ATTENUATION OF CATHODIC PROTECTION BETWEEN TWO RECTIFIERS

A buried steel pipe with a polyethylene coating is connected to the negative terminals of two rectifiers, one at each end of the stretch considered. The positive terminals feed anodes in the soil. Conventional current leaves the anodes, crosses the soil, enters the steel through the coating, and runs along the pipe wall to the nearer connection. Two questions are answered here: how far is the steel potential shifted at each point, and how much current does the stretch send to each rectifier?

At each line marked PREDICT, cover the text below it and write down your own answer first.

1. CONVENTIONS AND PREMISES

The coordinate x runs along the pipe. The left connection is at x = 0, the right connection at x = 2L, and the midpoint at x = L. Thus L is half the spacing of the rectifiers.

Let φ(x) be the electric potential of the steel and φs that of the soil far from the pipe. With the rectifiers off, the difference φ − φs has its natural value Un. With them on, the steel is more negative. The shift is counted as a positive quantity:

   E(x) = Un − [φ(x) − φs]     (1)

A larger E therefore means a more negative steel potential.

Let I(x) be the conventional current in the pipe wall, counted positive when it flows towards the left connection, that is, towards smaller x. A negative I means flow towards the right connection.

The derivation uses six premises.

P1. The state is steady, so no charge accumulates in any piece of the pipe.

P2. The potential is uniform over each cross-section of the steel, and the wall obeys Ohm's law with a constant resistance r per unit length.

P3. The potential φs and the natural value Un are the same all along the stretch.

P4. The current entering the steel per unit length at x is gE(x), with a constant leakage conductance g per unit length. This g covers the whole path from the distant soil to the steel: soil, coating and metal surface.

P5. The pipe exchanges current with its surroundings through this leakage and at the two connections, and in no other way.

P6. Each rectifier is adjusted to hold the same shift E0 > 0 at its connection.

Both r and g are positive. The unit of r is Ω/m and that of g is S/m.

2. OHM'S LAW ALONG THE WALL

Take a short piece of pipe from x to x + dx. Its resistance is r dx.

PREDICT: If I is positive, which end of the piece has the higher steel potential, and does E rise or fall as x increases?

Positive I flows from x + dx to x. Current in a resistor flows from higher to lower potential, so the end at x + dx is the higher one:

   φ(x + dx) − φ(x) = r I dx

Division by dx gives dφ/dx = rI. By P3, Un and φs do not depend on x, so differentiating (1) gives dE/dx = −dφ/dx. Hence

   dE/dx = −r I     (2)

The shift falls with distance from the left connection wherever the current flows towards that connection.

3. CHARGE BALANCE IN A SHORT PIECE

Now count the currents of the same piece. The wall brings in I(x + dx) at the right end. The soil brings in gE dx through the coating. The wall carries away I(x) at the left end.

PREDICT: Write the balance and turn it into a differential equation. What sign does the leakage term have?

By P1 the outflow equals the inflow:

   I(x) = I(x + dx) + g E dx

Move I(x + dx) to the left, divide by dx and let dx go to zero:

   dI/dx = −g E     (3)

The current towards the left connection grows as that connection is approached, because each piece of pipe on the way adds its own share.

4. ONE EQUATION FOR THE SHIFT

Equations (2) and (3) contain two unknown functions.

PREDICT: Which differentiation removes I?

Differentiate (2) with r constant, and insert (3):

   d²E/dx² = −r dI/dx = −r(−gE) = r g E

With the abbreviation

   a = √(r g)     (4)

this becomes

   d²E/dx² = a² E     (5)

The product rg has the unit (Ω/m)(S/m) = 1/m², so a is an inverse length. The length 1/a sets the scale on which the shift changes.

5. ALL SOLUTIONS OF THE EQUATION

The next step finds every solution of (5), so that none is lost before the end conditions are applied. Define two combinations:

   u = dE/dx + aE
   v = dE/dx − aE

PREDICT: Use (5) to find du/dx and dv/dx. What simple law does each combination obey?

For the first,

   du/dx = a²E + a dE/dx = a u

and for the second,

   dv/dx = a²E − a dE/dx = −a v

The derivative of u exp(−ax) is (du/dx − au) exp(−ax) = 0, so u exp(−ax) is a constant C. In the same way v exp(ax) is a constant D. Therefore

   u = C exp(ax),   v = D exp(−ax)

Subtracting the definitions gives u − v = 2aE, so

   E(x) = [C exp(ax) − D exp(−ax)]/(2a)

Every solution is thus a combination of a growing and a decaying exponential.

The two connections lie symmetrically about x = L, which suggests measuring position from there. Put s = L − x. Then exp(ax) = exp(aL) exp(−as) and exp(−ax) = exp(−aL) exp(as). Since exp(±as) = cosh(as) ± sinh(as), the same family of functions can be written with two new constants A and B:

   E(x) = A cosh[a(L − x)] + B sinh[a(L − x)]     (6)

6. THE END CONDITIONS

Premise P6 says E(0) = E0 and E(2L) = E0.

PREDICT: The hyperbolic cosine is even and the hyperbolic sine is odd. Which constant must vanish?

At x = 0 the argument in (6) is aL, and at x = 2L it is −aL. The conditions read

   A cosh(aL) + B sinh(aL) = E0
   A cosh(aL) − B sinh(aL) = E0

Subtracting them gives 2B sinh(aL) = 0. Since aL > 0, sinh(aL) is not zero, and so B = 0. Adding them gives A = E0/cosh(aL). The shift along the pipe is

   E(x) = E0 cosh[a(L − x)]/cosh(aL)     (7)

The hyperbolic cosine has its smallest value, 1, at argument zero. The least protected point is therefore the midpoint, where

   E(L) = E0/cosh(aL)     (8)

7. THE CURRENT DRAWN FROM THE STRETCH

PREDICT: Where between the rectifiers is the wall current zero? Decide from (2) and the position of the minimum before you calculate.

At the minimum dE/dx = 0, so (2) gives I = 0 there. For the full profile, differentiate (7). The inner derivative of a(L − x) is −a, so

   dE/dx = −a E0 sinh[a(L − x)]/cosh(aL)

Insert this in I = −(1/r) dE/dx. The factor a/r equals √(rg)/r = √(g/r), and

   I(x) = E0 √(g/r) sinh[a(L − x)]/cosh(aL)     (9)

This is positive for x < L and negative for x > L: each half of the stretch sends its current to its own rectifier. At the left connection

   I(0) = E0 √(g/r) tanh(aL)     (10)

At the right connection I(2L) = −I(0), which is a current of the same size flowing towards the right rectifier. Equation (10) is thus the current that each rectifier draws from its half of the stretch. In terms of electrons, which move against the conventional current, it is the current fed into the pipe on that side. If an identical stretch continues on the other side of a rectifier, that rectifier draws 2I(0) in total.

8. A CHECK BY COUNTING THE LEAKAGE

The current at the connection can be found without using the slope of E. No wall current crosses the midpoint, so everything that reaches the left rectifier must have entered through the coating between x = 0 and x = L.

PREDICT: Write this as an integral and evaluate it. What should it equal?

   ∫ gE dx from 0 to L = [gE0/cosh(aL)] ∫ cosh[a(L − x)] dx from 0 to L

The integral on the right is sinh(aL)/a. The result is (g/a) E0 tanh(aL), and g/a = g/√(rg) = √(g/r). This agrees with (10).

9. SHORT AND LONG STRETCHES

PREDICT: Suppose the coating deteriorates until g is four times as large, while r, L and E0 stay the same. Does the current also become four times as large?

The answer depends on aL. For aL tending to zero, tanh(aL)/(aL) tends to 1. Since √(g/r) a = g, equation (10) then approaches

   I(0) → g E0 L     (short stretch)

Here the whole half-stretch leaks at the full shift E0, and the current is proportional to g. In this limit a fourfold g gives a fourfold current.

For the opposite limit, write (7) with exponentials and divide numerator and denominator by exp(aL):

   E(x)/E0 = {exp(−ax) + exp[−a(2L − x)]}/[1 + exp(−2aL)]

At fixed x, with L tending to infinity, this approaches exp(−ax). The hyperbolic tangent tends to 1, so

   E(x) → E0 exp(−ax),   I(0) → E0 √(g/r)     (long stretch)

In this limit a fourfold g doubles the current. It also doubles a, so the shift reaches half as far. The better conducting coating takes more current near the connection and leaves less for the distant pipe.

10. HOW FAR APART MAY THE RECTIFIERS STAND?

Let Em be the smallest shift that is accepted anywhere on the stretch, with 0 < Em ≤ E0.

PREDICT: At which point must the condition be tested, and what is the largest permitted L?

The midpoint has the smallest shift, so the condition is E0/cosh(aL) ≥ Em, or cosh(aL) ≤ E0/Em. For positive arguments the hyperbolic cosine increases, so the condition is equivalent to L ≤ Lm with

   Lm = (1/a) arcosh(E0/Em)     (11)

The largest spacing is 2Lm. At fixed E0/Em it is proportional to 1/√(rg): a fourfold leakage conductance halves it.

11. TWO CHANGES OF THE END CONDITIONS

First, replace P6 by unequal settings: E(0) = E0 and E(2L) = E1.

PREDICT: Is the midpoint still the least protected point?

The two conditions on (6) are now A cosh(aL) + B sinh(aL) = E0 and A cosh(aL) − B sinh(aL) = E1. Adding and subtracting them gives

   A = (E0 + E1)/[2 cosh(aL)],   B = (E0 − E1)/[2 sinh(aL)]     (12)

At the midpoint the shift is A, which is the mean of the two settings divided by cosh(aL). The slope there is −aB. It vanishes for equal settings and for no others. With unequal settings, therefore, some point near the midpoint has a smaller shift than the midpoint itself, and a test at x = L no longer finds the minimum.

Second, let the right rectifier be disconnected, and let an isolating joint end the pipe at x = 2L. The left rectifier still holds E0 at x = 0.

PREDICT: Which earlier solution can be reused?

No current passes the joint, so I(2L) = 0, and by (2) the slope of E vanishes there. In the symmetric problem the slope vanished at distance L from the left connection. Now it vanishes at distance 2L. Replacing L by 2L in (7) and (10) gives

   E(x) = E0 cosh[a(2L − x)]/cosh(2aL)     (13)
   I(0) = E0 √(g/r) tanh(2aL)     (14)

The smallest shift is now E0/cosh(2aL), at the joint.

12. FROM PIPE DIMENSIONS TO r AND g

Let the steel have outer diameter d, wall thickness t and resistivity ρ. The cross-section of the wall is the difference of two circular areas:

   πd²/4 − π(d − 2t)²/4 = π t (d − t)

The resistance per unit length is resistivity divided by area:

   r = ρ/[π t (d − t)]     (15)

For the leakage, let w be the ratio of the shift E to the current density averaged over the outer steel surface. Its unit is Ω m². A unit length of pipe has the outer surface πd, so it receives the current πd E/w. Comparison with P4 gives

   g = π d/w     (16)

13. NUMERICAL ILLUSTRATION

Consider a model of a polyethylene-coated buried steel pipe between two rectifiers 40 km apart. The outer steel diameter is 0.5 m and the wall thickness is 10 mm. Each rectifier holds a shift of 0.5 V, and the exercise requires at least 0.3 V everywhere. Two parameters are assumed: a wall resistivity ρ = 2 × 10⁻⁷ Ω m and a leakage resistance w = 10000 Ω m². The results below belong to this model.

PREDICT: Before calculating, list the order in which the quantities are needed.

Step 1. Equations (15) and (16) give the line constants:

   r = 0.0130 Ω/km
   g = 0.157 S/km

Step 2. Equation (4) gives the attenuation constant and its length:

   a = 0.0452 per km,   1/a = 22.1 km

With L = 20.0 km, the product aL is 0.904.

Step 3. Equations (7) and (9) give the profile on the left half:

   x = 0:     E = 0.5 V,   I = 1.25 A
   x = L/2:   E = 0.384 V,   I = 0.565 A
   x = L:     E = 0.348 V,   I = 0

The right half is the mirror image, with the current flowing the other way. The midpoint meets the requirement, so the whole stretch does.

Step 4. Each rectifier draws 1.25 A from its half of the stretch. If the shift were E0 everywhere, the leakage would be gE0L = 1.57 A. The actual current is smaller because the shift is below E0 between the connections.

Step 5. Equation (11) gives the largest permitted half-spacing, Lm = 24.3 km. The rectifiers could therefore stand up to 48.6 km apart at the same setting.

PREDICT: The present spacing is within this limit. Does the pipe remain sufficiently protected if the right rectifier is disconnected and an isolating joint ends the pipe at x = 2L?

Equation (13) gives a shift of 0.160 V at the joint, which is below the required 0.3 V. By (14), the left rectifier must meanwhile supply 1.65 A to the stretch to hold its own setting. In this model the two rectifiers together meet the requirement, and one alone at the same setting does not.

With both rectifiers connected the shift stays above the required 0.3 V along the whole stretch, whereas with the left one alone it falls below this value about 12 km from the connection and stays below it up to the joint. The curves show E(x) from equations (7) and (13), with the setting E0 = 0.5 V, the spacing of 40 km and the line constants r and g of Step 1 held fixed.

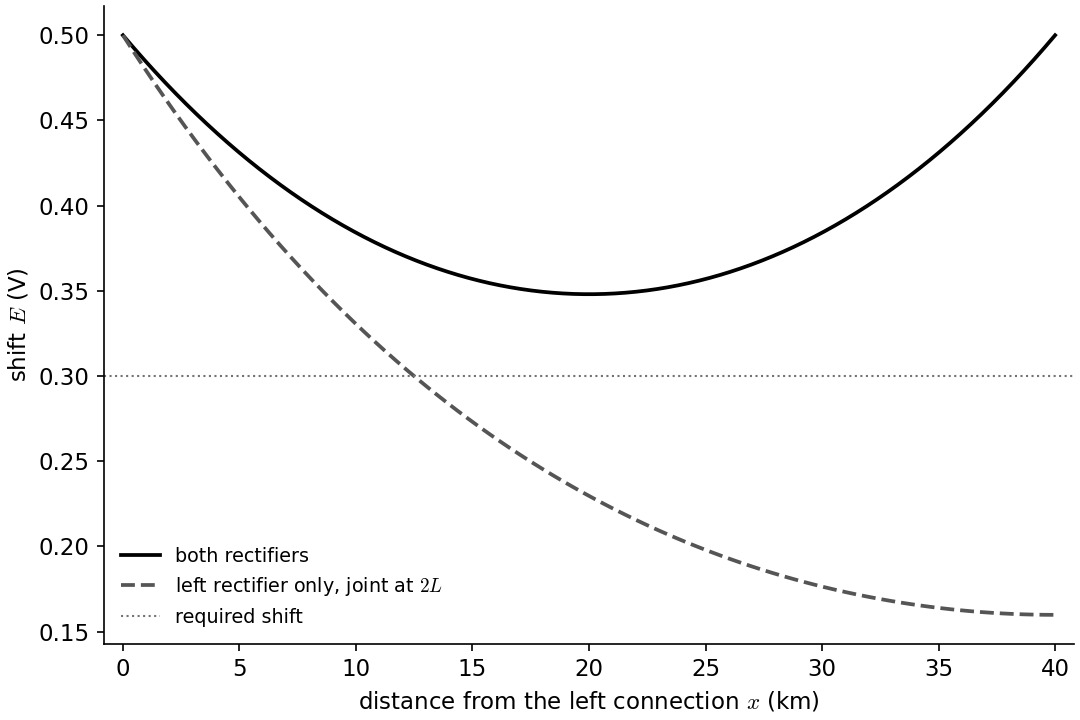

